Dear colleague,

For N independent two-level units the Rayleigh-Schrödinger series gives an energy proportional to N in every order, although the weight of the unperturbed state in the ground state falls exponentially with N. A diagonalisation that admits at most one excited unit gives instead an energy whose magnitude grows as √N at large N. I shall derive these three statements for you and then put in numbers for a model of the bonds in silicon.

My premises are these. Each unit has two orthonormal states, |0⟩ and |1⟩, with unperturbed energies 0 and 2Δ, where Δ > 0. A perturbation without diagonal elements couples them through a matrix element K. I choose the phase of |1⟩ so that K is real and positive, and I write x = K/Δ. With matrices written row by row, the Hamiltonian of one unit is

h = [[0, K], [K, 2Δ]].   (1)

The N units are identical, are distinguished by their positions and do not interact. Their state space is the tensor product of N two-dimensional spaces, and operators belonging to different units commute. The total Hamiltonian is H = H₀ + V, with

H₀ = 2Δ Σᵢ (|1⟩⟨1|)ᵢ,   V = K Σᵢ (|1⟩⟨0| + |0⟩⟨1|)ᵢ,   (2)

where i runs over the units. I call a product state with n units in |1⟩ and the rest in |0⟩ a configuration with n excited units; its unperturbed energy is 2nΔ. The configuration with none, Φ₀, has energy zero and lies at least 2Δ below all the others, so non-degenerate perturbation theory applies to it.

There are C(N,n) = N!/[n!(N − n)!] configurations with n excited units. Let Φₙ be their normalised sum with equal positive coefficients. Since H is unchanged by permutations of the units, it maps the space spanned by the Φₙ into itself. The perturbation flips one unit at a time and so changes n by ±1. Acting on the sum of all configurations with n excited units, it produces each configuration with n + 1 excited units n + 1 times, once for each unit that can have been raised last. With the normalisation factors included,

⟨Φₙ₊₁|V|Φₙ⟩ = K(n + 1)√[C(N,n+1)/C(N,n)] = K√[(n + 1)(N − n)].   (3)

In particular, the element between Φ₀ and Φ₁ is K√N, and that between Φ₁ and Φ₂ is K√[2(N − 1)].

I first solve the problem in closed form. An eigenvalue ε of (1) obeys ε(ε − 2Δ) = K², and from here on ε denotes the lower root,

ε = Δ − √(Δ² + K²) = Δ(1 − s),   s = √(1 + x²).   (4)

Write its eigenvector as cos θ |0⟩ − sin θ |1⟩, with θ between 0 and π/2. The first row of the eigenvalue equation gives ε = −K tan θ, so tan θ = (s − 1)/x. Because x² = (s − 1)(s + 1), we have tan²θ = (s − 1)/(s + 1), and the probabilities of finding the unit in |0⟩ and in |1⟩ are

Z₁ = cos²θ = (s + 1)/(2s),   p = sin²θ = (s − 1)/(2s).   (5)

Now H is a sum of commuting copies of h. Products of one-unit eigenstates therefore form a complete set of its eigenstates, and their energies are sums of one-unit energies. The ground state Ψ has every unit in its lower eigenstate, with energy

E = Nε = N[Δ − √(Δ² + K²)].   (6)

This energy is extensive, by which I mean proportional to N. Multiplying out the product and collecting the configurations with equal n gives the normalised ground state as

Ψ = Σₙ cₙΦₙ,   cₙ = (−1)ⁿ √[C(N,n)] (cos θ)^(N−n) (sin θ)ⁿ.   (7)

Next I build the perturbation series for the whole system without using this factorisation, so that you can see how the proportionality to N arises. Expand the eigenvalue and the eigenvector in powers of K, and let a superscript (k) mark the term of order k. The starting terms are E⁽⁰⁾ = 0 and ψ⁽⁰⁾ = Φ₀, and I use intermediate normalisation, ⟨Φ₀|ψ⁽ᵏ⁾⟩ = 0 for k ≥ 1. The terms of order k in the Schrödinger equation are

H₀ψ⁽ᵏ⁾ + Vψ⁽ᵏ⁻¹⁾ = Σⱼ E⁽ʲ⁾ψ⁽ᵏ⁻ʲ⁾,

with j running from 1 to k. Projection on Φ₀ gives the energy, and projection on Φₙ with n ≥ 1 gives the components of the state:

E⁽ᵏ⁾ = ⟨Φ₀|V|ψ⁽ᵏ⁻¹⁾⟩ = K√N ⟨Φ₁|ψ⁽ᵏ⁻¹⁾⟩,   (8)

⟨Φₙ|ψ⁽ᵏ⁾⟩ = −[⟨Φₙ|V|ψ⁽ᵏ⁻¹⁾⟩ − Σⱼ E⁽ʲ⁾⟨Φₙ|ψ⁽ᵏ⁻ʲ⁾⟩]/(2nΔ).   (9)

The odd orders of the energy vanish. Indeed, the unitary operator that multiplies each configuration by (−1)ⁿ leaves H₀ unchanged and reverses the sign of V, so the eigenvalue that starts from the non-degenerate level is an even function of K.

In first order, V takes Φ₀ to K√N Φ₁. Equations (9) and (8) then give

ψ⁽¹⁾ = −[K√N/(2Δ)] Φ₁,   E⁽²⁾ = −NK²/(2Δ).   (10)

In second order, V takes Φ₁ to Φ₀ and Φ₂. The component along Φ₀ is excluded by the normalisation, and Φ₂ has the energy denominator 4Δ, so

ψ⁽²⁾ = [K²/(8Δ²)] √[2(N − 1)N] Φ₂.   (11)

For the fourth-order energy we need the component of ψ⁽³⁾ along Φ₁. The two quantities in the bracket of (9) are

⟨Φ₁|V|ψ⁽²⁾⟩ = (N − 1)√N K³/(4Δ²),   E⁽²⁾⟨Φ₁|ψ⁽¹⁾⟩ = N√N K³/(4Δ²).

Subtract the second from the first, divide by −2Δ and multiply by K√N as (8) requires. The result is

E⁽⁴⁾ = −N(N − 1)K⁴/(8Δ³) + N²K⁴/(8Δ³) = NK⁴/(8Δ³).   (12)

The first term comes from the path Φ₀ → Φ₁ → Φ₂ → Φ₁ → Φ₀ and counts the N(N − 1) ordered pairs of different units. The second comes from feeding the second-order energy back into the recursion; it is the product of two sums over units and counts all N² ordered pairs. The pairs of different units cancel. The N pairs in which a unit is paired with itself remain, because a two-level unit cannot be raised twice. Thus

E = −NK²/(2Δ) + NK⁴/(8Δ³) + O(NK⁶/Δ⁵).   (13)

The higher powers of N cancel in every further order too. The recursion (8), (9) determines the Taylor coefficients of the eigenvalue uniquely, and that eigenvalue is (6), so each coefficient is N times the coefficient for one unit. The singularities of (6) in the complex K plane are the branch points K = ±iΔ. The energy series therefore converges for x < 1, whatever the value of N.

We can also bound the error of stopping at fourth order. Taylor's theorem with the Lagrange remainder gives, for u > 0,

√(1 + u) = 1 + u/2 − u²/8 + (u³/16)(1 + ξ)^(−5/2),

with ξ between 0 and u. The last factor lies between 0 and 1. Putting u = x² in (6), we obtain

0 < E⁽²⁾ + E⁽⁴⁾ − E < NΔx⁶/16.   (14)

Both this difference and E are proportional to N, so the relative error is the same for one unit as for any number of them.

I turn to the overlap, by which I mean the squared quantity Z_N = |⟨Φ₀|Ψ⟩|², the probability of finding the unperturbed state in the normalised ground state. From (7) with n = 0,

Z_N = Z₁^N = exp(−N/N₀),   N₀ = −1/ln Z₁.   (15)

Since Z₁ < 1 for any K > 0, the overlap falls exponentially with N however weak the coupling is. For small x, the expansion 1/s = 1 − x²/2 + 3x⁴/8 + O(x⁶) in (5) gives Z₁ = 1 − x²/4 + 3x⁴/16 + O(x⁶). Taking the logarithm adds −(x²/4)²/2 = −x⁴/32 to the quartic term, so

ln Z_N = −Nx²/4 + 5Nx⁴/32 + O(Nx⁶).   (16)

Keeping the leading term, we have

Z_N ≈ exp[−NK²/(4Δ²)].   (17)

By (16), the ratio of the two sides is close to one when x ≪ 1 and Nx⁴ ≪ 1. These conditions allow Nx² to be large and the overlap to be small.

If you were to measure the number of excited units in Ψ, you would find n with probability cₙ² = C(N,n) pⁿ (1 − p)^(N−n). This is a binomial distribution with mean Np. Each unit remains unexcited with the same probability Z₁ at every N; what becomes improbable is that all of them are unexcited at once. The energy is unaffected by the smallness of that probability because it depends on a ratio of amplitudes. Projecting HΨ = EΨ on Φ₀ gives

Ec₀ = K√N c₁,

and in c₁/c₀ = −√N tan θ the exponentially small factor (cos θ)^N has cancelled. What is left is E = −NK tan θ, which is (6).

Now let us truncate. Keep Φ₀ and the N configurations with one excited unit, and minimise the expectation value of H in this space. By the Rayleigh-Ritz principle the minimum is the lowest eigenvalue of H restricted to the space. The perturbation has no elements between configurations with equal n. The N − 1 singly excited combinations orthogonal to Φ₁ are also uncoupled from Φ₀, since VΦ₀ is proportional to Φ₁, and they stay at 2Δ. For Φ₀ and Φ₁ there remains the matrix

[[0, K√N], [K√N, 2Δ]].

This is (1) with K replaced by K√N, so (4) gives the truncated energy at once:

E_T = Δ − √(Δ² + NK²).   (18)

Its branch points lie at K = ±iΔ/√N, and the radius of convergence of its series shrinks as N grows. For Nx² < 1,

E_T = −NK²/(2Δ) + N²K⁴/(8Δ³) + O(N³K⁶/Δ⁵).   (19)

The second order agrees with (13). The fourth order is the second term of (12) standing alone: removing Φ₂ has removed the term that cancelled its pairs of different units. The leading error, N(N − 1)K⁴/(8Δ³), thus has the form of a repulsion K⁴/(4Δ³) between each of the N(N − 1)/2 pairs of units, although (2) contains no interaction between them.

For Nx² > 1 we take K√N out of the square root in (18) and expand in Δ²/(NK²):

E_T = −K√N + Δ − Δ²/(2√N K) + …   (20)

The magnitude of the energy grows as √N, and the energy per unit, E_T/N, tends to zero instead of staying at ε.

To compare the two energies at any N, rationalise (6) and (18). They become E = −NΔx²/(1 + s) and E_T = −NΔx²/[1 + √(1 + Nx²)], so the fraction of the energy lowering that survives truncation is

η = E_T/E = (1 + s)/[1 + √(1 + Nx²)].   (21)

It equals one for N = 1 and decreases steadily to zero. As both energies are negative, E_T lies above E for N > 1, in agreement with the variational principle. The fraction is one half when √(1 + Nx²) = 1 + 2s. Treating N as continuous, and using p = x²/[2s(s + 1)] from (5), we find that this happens at

N_half = 4s(s + 1)/x² = 2/p.   (22)

Half of the energy lowering is therefore lost when the ground state contains, on average, two excited units.

The cause of the failure can be displayed without expanding in K. Projection of HΨ = EΨ on Φ₁ gives, by (3),

(E − 2Δ)c₁ = K√N c₀ + K√[2(N − 1)] c₂.

From (7), c₂/c₁ = −√[(N − 1)/2] tan θ, so the last term equals (N − 1)εc₁. Move it to the left and eliminate c₀ with Ec₀ = K√N c₁. This yields

E = −NK²/[2Δ + (N − 1)ε − E].   (23)

The term (N − 1)ε is the energy lowering that the other N − 1 units keep while one unit is excited. It cancels the growth of E = Nε in the denominator, which is 2Δ − ε at every N. Truncation sets c₂ to zero and deletes this term, leaving E_T = −NK²/(2Δ − E_T). The denominator now contains the energy lowering of the whole sample. Once that lowering is large compared with 2Δ, the equation reduces to E_T² ≈ NK², the square-root law of (20).

Admitting a larger but fixed number of excited units does not restore extensivity. Let Uₘ be the lowest eigenvalue in the space of configurations with at most m excited units, where 1 ≤ m ≤ N, so that U₁ = E_T. After each configuration is multiplied by (−1)ⁿ, every off-diagonal element of H is −K or zero, and every retained configuration is connected to Φ₀ by single flips within the retained space. Under these conditions the Perron-Frobenius theorem makes the lowest state non-degenerate, with positive coefficients in the new basis. A permutation of the units turns it into a lowest state with positive coefficients and the same norm, hence into itself. It is therefore a combination of Φ₀, …, Φₘ.

In that basis H is tridiagonal. Its diagonal elements 2nΔ are non-negative, and by (3) each row has at most two off-diagonal elements, neither larger than K√(mN). Gershgorin's theorem places every eigenvalue within the sum of the off-diagonal magnitudes of some row from the diagonal element of that row. Hence Uₘ ≥ −2√(mN) K, and division by the negative number E = −NK tan θ gives

Uₘ/E ≤ (2/tan θ) √(m/N).   (24)

At fixed m and x this fraction tends to zero as N grows. To retain a given fraction f of the energy lowering you need m ≥ (f²/4)N tan²θ, a number of excited units that grows in proportion to N. Equations (6), (15), (18) and (24) rest on the premises of identical, non-interacting two-level units and hold for any x > 0.

For the numerical illustration, take a model of silicon in which each atom has four bonds, each shared with a neighbour, so that a periodic cell has twice as many bonds as atoms. Each bond holds two electrons and has one real bonding orbital b and one real antibonding orbital a. I keep two singlet states per bond: |0⟩ with both electrons in b, and |1⟩ with both in a. They differ in two spin orbitals, so by the Slater-Condon rules their coupling K is the exchange integral of a and b. I assume that all the orbitals are orthonormal and drop all couplings between bonds. The operator that moves a pair from b to a contains an even number of fermion operators, so such operators on different bonds commute, and the model satisfies the premises of (2).

To fix the gap, I assume that promoting each of the two electrons costs the direct gap of silicon, for which the compiled value is 3.35 eV (Tiago 2004). Then Δ = 3.35 eV and 2Δ = 6.70 eV. For the coupling I take an assumed K = 1.0 eV. Since they rest on these two assumptions, the following numbers belong to the model and are not properties of silicon.

We have x = 0.299, inside the radius of convergence. Equation (4) gives ε = -0.14607 eV per bond. The second order contributes -0.14925 eV and the fourth order 0.00332 eV, for a sum of -0.14593 eV. This sum lies 0.140 meV above ε, within the bound of 0.148 meV per bond set by (14). The probability that a bond is excited is p = 0.0209. The overlap falls by a factor e for every N₀ = 47.4 bonds, and the truncation loses half of the energy lowering at N_half = 95.7 bonds.

For cells of 8, 64 and 512 atoms, equations (6), (18), (21) and (15) give:

N = 16:  E = −2.337 eV,  E_T = −1.868 eV,  η = 0.799,  Z_N = 0.713

N = 128:  E = −18.70 eV,  E_T = −8.449 eV,  η = 0.452,  Z_N = 0.0671

N = 1024:  E = −149.6 eV,  E_T = −28.82 eV,  η = 0.193,  Z_N = 4.09 × 10⁻¹⁰

In the smallest cell the correction 5Nx⁴/32 in (16) is 0.0199, and the simple exponential (17) gives 0.700 for the overlap. In the largest cell the correction is 1.27, so the condition Nx⁴ ≪ 1 is violated, and (17) falls below the value from (15) by a factor of 3.30.

The ground state of the largest cell contains on average 21.4 excited bonds. Diagonalisation with at most one excited bond recovers 19.3 percent of its energy lowering, and diagonalisation in Φ₀, Φ₁ and Φ₂ recovers 32.1 percent. The fourth-order series, built on a state whose weight in that ground state is 4.09 × 10⁻¹⁰, recovers 99.90 percent, as it does for a single bond.

The fraction of the energy lowering recovered by the fourth-order series stays flat as N grows, while the fractions recovered by the two diagonalisations fall towards zero. I plot all three against the number of bonds at x = 0.299, together with the overlap Z_N, which falls sooner than either truncated fraction. You can see that η passes through one half at N_half = 95.7, and that admitting Φ₂ only moves the decline to larger N.

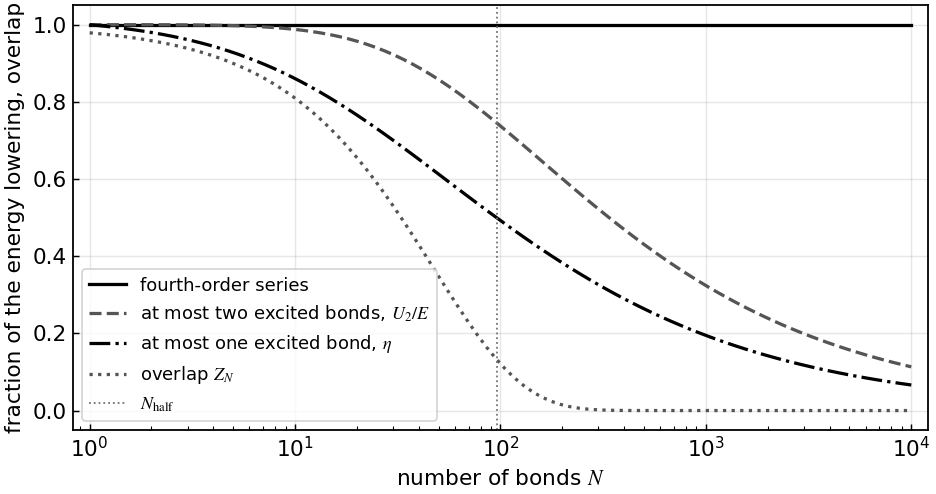

